# The Frenkel biexciton on a chain

## Model and conventions

Identical two-level molecules occupy the sites $n$ of a rigid chain without vibrations. The operator $b_n^\dagger$ excites molecule $n$, and $\nu_n=b_n^\dagger b_n$ counts its excitation. A molecule holds at most one excitation, so $(b_n^\dagger)^2=0$, and operators on different molecules commute. With energies measured from the unexcited state $|0\rangle$, the Hamiltonian is

$$H=E_0\sum_n \nu_n+J\sum_n\left(b_n^\dagger b_{n+1}+b_{n+1}^\dagger b_n\right)+A\sum_n \nu_n\nu_{n+1}. \tag{1}$$

Here $E_0$ is the site energy and $J\neq0$ is the real hopping amplitude. The interaction $A$ is the extra energy of two excitons on adjacent sites, so $A<0$ means attraction. Couplings beyond nearest neighbours are set to zero. Each term of $H$ conserves the number of excitons, so the states with one and with two excitons can be solved separately.

Wave numbers are measured in units of the inverse lattice spacing and lie in $(-\pi,\pi]$. The chain is infinite; where sites must be counted, it is a ring of $N$ sites with $N\to\infty$. A **biexciton** is a two-exciton eigenstate whose amplitude is normalisable in the distance between the excitons and whose energy is not shared by arbitrarily distant excitons of the same total wave number.

## Problem 1. One exciton

*Find the one-exciton energies. Let all molecules have the same transition dipole $\mu$ and feel the same optical field, so that absorption is described by $M^\dagger=\mu\sum_n b_n^\dagger$. Which state is reached from $|0\rangle$?*

**Solution.** For a state $\sum_n c_n b_n^\dagger|0\rangle$, equation (1) gives

$$Ec_n=E_0c_n+J(c_{n-1}+c_{n+1}).$$

The plane wave $c_n=e^{ikn}/\sqrt N$ solves this with

$$E_1(k)=E_0+2J\cos k. \tag{2}$$

The state $M^\dagger|0\rangle$ has the amplitude $\mu$ on every site and therefore equals $\mu\sqrt N\,|k=0\rangle$. Define the strength of a transition as the squared matrix element of $M^\dagger$. Absorption then gives a single line at $E_0+2J$ with strength $N\mu^2$. This bright exciton lies at the top of the band for $J>0$ and at the bottom for $J<0$.

## Problem 2. Two excitons become one particle on a half-chain

*Write the Schrödinger equation for two excitons and separate the motion of their centre from their relative motion.*

**Solution.** Count each pair of sites once by writing the state as $\sum_{m<n}\psi(m,n)\,b_m^\dagger b_n^\dagger|0\rangle$, and put $w=E-2E_0$. Either exciton can hop left or right, so

$$\begin{aligned}w\,\psi(m,n)={}&J\big[\psi(m-1,n)+\psi(m+1,n)\\&+\psi(m,n-1)+\psi(m,n+1)\big]+A\,\delta_{n,m+1}\,\psi(m,n).\end{aligned} \tag{3}$$

A hop onto an occupied site is forbidden, which is expressed by the convention $\psi(m,m)=0$.

Shifting both excitons by one site leaves (3) unchanged. The total wave number $K$ is therefore conserved, and we can write

$$\psi(m,n)=e^{iK(m+n)/2}\,\phi(r),\qquad r=n-m\ge1.$$

> **Predict.** Two different hops increase the separation by one. Do their amplitudes add up to $2J$ at every $K$?

The terms $\psi(m-1,n)$ and $\psi(m,n+1)$ both contain $\phi(r+1)$, but their centres are displaced by half a site in opposite directions. They carry the phases $e^{-iK/2}$ and $e^{iK/2}$, whose sum is $2\cos(K/2)$. The two terms containing $\phi(r-1)$ combine in the same way. The hopping amplitude of the relative motion is thus

$$t=2J\cos(K/2), \tag{4}$$

and, with $\phi(0)=0$, equation (3) becomes

$$w\,\phi(r)=t\,[\phi(r-1)+\phi(r+1)],\qquad r\ge2, \tag{5}$$

$$w\,\phi(1)=A\,\phi(1)+t\,\phi(2). \tag{6}$$

These equations describe one particle on a half-chain whose end site has the energy $A$. At $K=\pi$ the two phases cancel and the separation cannot change.

## Problem 3. The continuum of unbound pairs

*For fixed $K$ with $t\ne0$, find the energies at which the two excitons can be arbitrarily far apart.*

**Solution.** Equation (5) is solved by $e^{\pm iqr}$ with $0<q<\pi$ and

$$w=2t\cos q=4J\cos(K/2)\cos q.$$

By the addition theorem for the cosine, $2E_0+w$ equals $E_1(K/2+q)+E_1(K/2-q)$, the energy of two free excitons.

> **Predict.** The interaction enters through the boundary equation (6). Can it shift the edges of this band?

Try the combination

$$\phi(r)=\sin(qr)-\frac At\,\sin[q(r-1)],\qquad r\ge1.$$

It satisfies (5) because each term does. It has $\phi(1)=\sin q$ and $t\phi(2)=t\sin2q-A\sin q$. The right side of (6) is then $t\sin 2q=2t\cos q\,\sin q$, which equals the left side. A non-decaying solution therefore exists for every $q$, whatever the value of $A$. The interaction changes the phase of the wave, while the continuum keeps the range

$$|E-2E_0|\le 2|t|=4|J\cos(K/2)|. \tag{7}$$

At a given energy, $\phi(1)$ fixes $\phi(2)$ through (6) and all further amplitudes through (5). There is thus no second solution inside the band that could be bound. At the edges, the solutions of (5) are a linear function of $r$ times $(\pm1)^r$, and these cannot be normalised either. A biexciton must lie outside the range (7).

## Problem 4. The bound pair

*Find all normalisable solutions of (5) and (6), and the condition for their existence.*

**Solution.** Take $t\ne0$ and $|w|>2|t|$. Inserting $\phi(r)=\lambda^{r-1}$ into (5) gives

$$w=t\left(\lambda+\frac1\lambda\right). \tag{8}$$

This quadratic equation for $\lambda$ has two real roots whose product is 1. The root of modulus greater than 1 gives a growing amplitude and must be absent. The solution is therefore a single geometric sequence with $|\lambda|<1$.

> **Predict.** Equation (6) will now fix $\lambda$. Does an arbitrarily weak attraction bind the pair? Can a repulsion bind it?

With $\phi(1)=1$ and $\phi(2)=\lambda$, equation (6) reads $w=A+t\lambda$. Comparison with (8) leaves $A=t/\lambda$. This has no solution for $A=0$, and otherwise the amplitude ratio per site is

$$\lambda=\frac{\phi(r+1)}{\phi(r)}=\frac{2J\cos(K/2)}{A}. \tag{9}$$

Substitution into $w=A+t\lambda$ gives the biexciton energy

$$\boxed{E(K)=2E_0+A+\frac{4J^2\cos^2(K/2)}{A}} \tag{10}$$

The requirement $|\lambda|<1$ shows that a bound pair exists if and only if

$$\boxed{|A|>2\,|J\cos(K/2)|} \tag{11}$$

and that there is then one such state at that $K$. For $t=0$, equations (5) and (6) directly give an adjacent pair with $w=A$ and separated pairs with $w=0$. The separated pairs form the continuum (7), collapsed to one energy, and are not biexcitons. For $A\neq0$ the adjacent pair lies outside it and is the biexciton given by (10) and (11), with $\lambda=0$.

At any $K$ with $t\neq0$, a weak interaction thus fails to bind. The condition involves $|A|$, so both signs can bind. Since $w=A(1+\lambda^2)$ has the sign of $A$, an attractive pair lies below the continuum and a repulsive pair above it. The repulsive pair cannot separate, because no unbound state has the same energy and the same $K$.

## Problem 5. Size and binding energy

*Normalise the bound state. Find the probability $P_1$ that the excitons are adjacent, their mean separation $\langle r\rangle$, and the distance $E_b$ in energy from the nearer continuum edge at the same $K$.*

**Solution.** The geometric series $\sum_{r\ge1}\lambda^{2(r-1)}=1/(1-\lambda^2)$ gives

$$\phi(r)=\sqrt{1-\lambda^2}\;\lambda^{r-1}. \tag{12}$$

For $\lambda>0$ all amplitudes have the same sign, and for $\lambda<0$ they alternate. Using $\sum_{r\ge1}r\,x^{r-1}=1/(1-x)^2$ with $x=\lambda^2$, we obtain

$$P_1=1-\lambda^2,\qquad \langle r\rangle=\frac1{1-\lambda^2}. \tag{13}$$

> **Predict.** Fix $K$ with $t\neq0$. As $|A|$ falls towards $|t|$, does the binding energy vanish linearly or quadratically in $|A|-|t|$?

Subtract the edge $2|t|$ from $|w|=|A|+t^2/|A|$:

$$E_b=\frac{(|A|-|t|)^2}{|A|}. \tag{14}$$

For fixed $t\neq0$, the binding energy vanishes quadratically as $|A|$ falls towards $|t|$. In the same limit $|\lambda|\to1$, so $P_1\to0$ and the mean separation diverges: the pair spreads out as its level reaches the continuum.

## Problem 6. Motion of the pair

*Find the effective hopping amplitude of the biexciton and the range of $K$ over which its band exists.*

**Solution.** An adjacent pair moves by one site when one exciton steps away and the other follows.

> **Predict.** This takes two hops, through a configuration whose energy differs from that of the adjacent pair by $A$. Which combination of $J$ and $A$ do you expect?

The identity $2\cos^2(K/2)=1+\cos K$ turns (10) into

$$E(K)=2E_0+A+\frac{2J^2}{A}+\frac{2J^2}{A}\cos K. \tag{15}$$

Comparison with (2) shows that the pair disperses like a single particle with hopping amplitude $J^2/A$. Its sign is that of $A$, whatever the sign of $J$.

The right side of (11) is largest at $K=0$. For $|A|>2|J|$ the band therefore covers the whole zone and has the width $4J^2/|A|$. For $0<|A|\le2|J|$ it is confined to

$$K_c<|K|\le\pi,\qquad K_c=2\arccos\frac{|A|}{2|J|}. \tag{16}$$

Any nonzero interaction thus binds pairs near the zone boundary, whereas binding at the zone centre requires $|A|>2|J|$.

## Problem 7. Reaching the biexciton with light

*Let $|A|>2|J|$, and let the chain hold one bright exciton. Find the position and strength of the absorption line that leads to the biexciton.*

**Solution.** The operator $M^\dagger$ is unchanged by a lattice translation, so it leads from $k=0$ to $K=0$. The photon energy is $E(0)-E_1(0)$. Its shift from the one-exciton line at $E_1(0)$ is

$$\Delta=E(0)-2E_1(0)=A+\frac{4J^2}{A}-4J=\frac{(A-2J)^2}{A}. \tag{17}$$

The line lies on the high-energy side for repulsion and on the low-energy side for attraction.

> **Predict.** The one-exciton line has a strength proportional to $N$. Does the biexciton line share this factor, and does the sign of $\lambda$ matter?

A pair of sites $(m,n)$ can be filled in two ways, with either site excited first. Hence $M^\dagger|k=0\rangle$ has the amplitude $2\mu/\sqrt N$ on every pair. In the limit $N\to\infty$ at fixed $\lambda$, the normalised biexciton has the amplitude $\phi(r)/\sqrt N$ on each of the $N$ pairs of separation $r$. The factors of $N$ cancel in the overlap, which is

$$2\mu\sum_{r\ge1}\phi(r)=2\mu\,\frac{\sqrt{1-\lambda^2}}{1-\lambda}.$$

Squaring and inserting $\lambda=2J/A$ gives the strength

$$S=4\mu^2\,\frac{1+\lambda}{1-\lambda}=4\mu^2\,\frac{A+2J}{A-2J}. \tag{18}$$

It is independent of $N$. When $A$ and $J$ have the same sign, the contributions of all separations add and $S>4\mu^2$. When they have opposite signs, the contributions alternate and $S<4\mu^2$.

## Problem 8. Couplings in a model merocyanine stack

*Model a merocyanine stack as a chain of two-level point dipoles with spacing $d$ in a medium of relative permittivity $\varepsilon_{\mathrm r}$. Each molecule has a ground-state dipole $\mu_g$, an excited-state dipole $\mu_g+\Delta\mu$ and a real transition dipole $\mu$. All dipoles lie along one direction perpendicular to the stacking axis. Neighbours point either the same way (parallel stack) or opposite ways (antiparallel stack). Retain the nearest-neighbour terms that conserve the exciton number, and find $J$, $A$ and the condition for binding at $K=0$.*

**Solution.** Let $s_n=\pm1$ give the orientation of molecule $n$. Reversing a molecule reverses all three dipoles. Multiplying its excited state by $-1$ restores the sign of the transition dipole and leaves the permanent dipoles unchanged. With this phase convention, which matches Problem 1, the dipole operator is

$$p_n=s_n(\mu_g+\Delta\mu\,\nu_n)+\mu\,(b_n+b_n^\dagger).$$

Two neighbouring dipoles perpendicular to the line joining them interact, in SI units, through

$$V=C\,p_np_{n+1},\qquad C=\frac1{4\pi\varepsilon_0\varepsilon_{\mathrm r}d^3}.$$

> **Predict.** Which of $\mu_g$, $\Delta\mu$ and $\mu$ will appear in $A$?

Put $s=s_ns_{n+1}$, which is $+1$ in the parallel stack and $-1$ in the antiparallel stack. The number-conserving part of $V$ is

$$sC\left[\mu_g^2+\mu_g\Delta\mu\,(\nu_n+\nu_{n+1})+(\Delta\mu)^2\nu_n\nu_{n+1}\right]+C\mu^2\left(b_n^\dagger b_{n+1}+b_{n+1}^\dagger b_n\right).$$

The first term in the square bracket is a constant. The second shifts every site energy by $2sC\mu_g\Delta\mu$, since each molecule has two neighbours, and is absorbed into $E_0$. The remaining terms have the form (1), with

$$J=C\mu^2,\qquad A=sC(\Delta\mu)^2. \tag{19}$$

The difference dipole thus sets the interaction, which is repulsive in the parallel stack and attractive in the antiparallel one. In both stacks $J>0$. At $K=0$ the amplitude ratio is $\lambda=2s\mu^2/(\Delta\mu)^2$, and (11) becomes

$$|\Delta\mu|>\sqrt2\,|\mu|. \tag{20}$$

The spacing and the permittivity cancel from this condition and from the mean separation counted in sites.

## Problem 9. A stack with a large difference dipole

*Take the assumed model parameters $\mu=$ 7 D, $\Delta\mu=$ 12 D, $d=$ 0.5 nm and $\varepsilon_{\mathrm r}=$ 3, where D stands for debye. Describe the biexciton and its absorption line in both stacks. Then lower the difference dipole to an assumed 8 D. All results are those of the model.*

**Solution.** Equation (19) gives $J=$ 81.6 meV and $|A|=$ 240 meV. The threshold (20) is 9.90 D, which the difference dipole exceeds. The biexciton therefore exists at every $K$, and its band has a width of 111 meV. At $K=0$ the continuum extends $4J=$ 326 meV to either side of $2E_0$.

> **Predict.** The two stacks have the same $|\lambda|$, and hence the same pair size and binding energy. Which has the stronger biexciton line, and in which does that line lie closer to the one-exciton line?

Equations (9), (10), (13), (14), (17) and (18) give the following values, with each stack referred to its own $E_0$.

| Quantity | Parallel stack | Antiparallel stack |
|---|---|---|
| $A$ (meV) | 240 | −240 |
| $\lambda$ at $K=0$ | 0.681 | −0.681 |
| $E(0)-2E_0$ (meV) | 351 | −351 |
| $E_b$ at $K=0$ (meV) | 24.5 | 24.5 |
| $P_1$ at $K=0$ | 0.537 | 0.537 |
| $\langle r\rangle$ at $K=0$ (sites) | 1.86 | 1.86 |
| Line shift $\Delta$ (meV) | 24.5 | −677 |
| Strength $S/\mu^2$ | 21.0 | 0.760 |

Because $J>0$, the energy $2E_1(0)$ of two bright excitons marks the upper edge of the continuum. The repulsive pair of the parallel stack lies $E_b$ above that edge, so $\Delta=E_b$. The attractive pair of the antiparallel stack lies $E_b$ below the lower edge, so its shift includes the full continuum width: $\Delta=-(8J+E_b)$. Its amplitudes also alternate in sign, and the line of the parallel stack is stronger by a factor of 27.7.

With $\Delta\mu=$ 8 D, the interaction falls to $|A|=$ 107 meV, below $2J=$ 163 meV. By (16), bound pairs survive for $|K|>K_c$ with $K_c/\pi=$ 0.547. Absorption from the bright exciton leads to $K=0$, outside this range, so neither stack then has a biexciton line. In the model merocyanine stack, that line is present when the difference dipole exceeds $\sqrt2$ times the transition dipole.

The energy $E-2E_0$ of the biexciton (10) is plotted against $K$ for both stacks and both difference dipoles, together with the edges of the continuum (7), at fixed $J=$ 81.6 meV. For $\Delta\mu=$ 12 D, the band lies above the continuum at every $K$ in the parallel stack and below it in the antiparallel stack. For $\Delta\mu=$ 8 D, the bands merge with the edges at $K_c/\pi=$ 0.547; at smaller $K$ no bound pair exists, and only the edges remain.

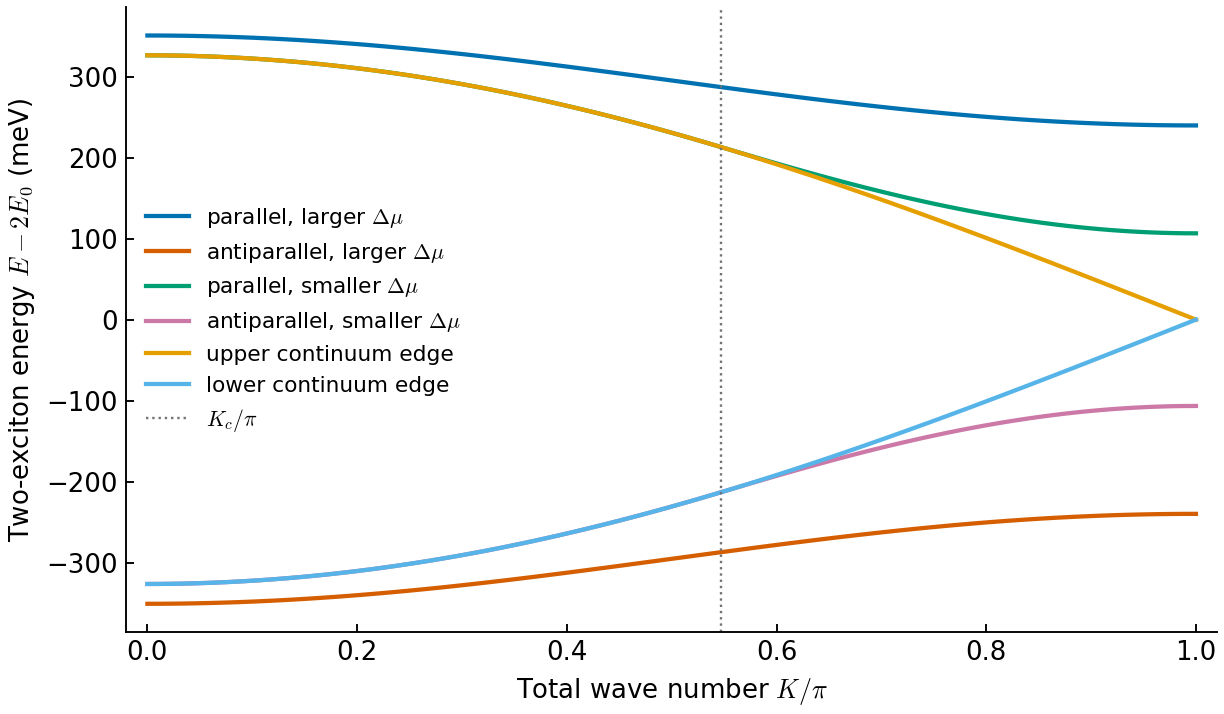

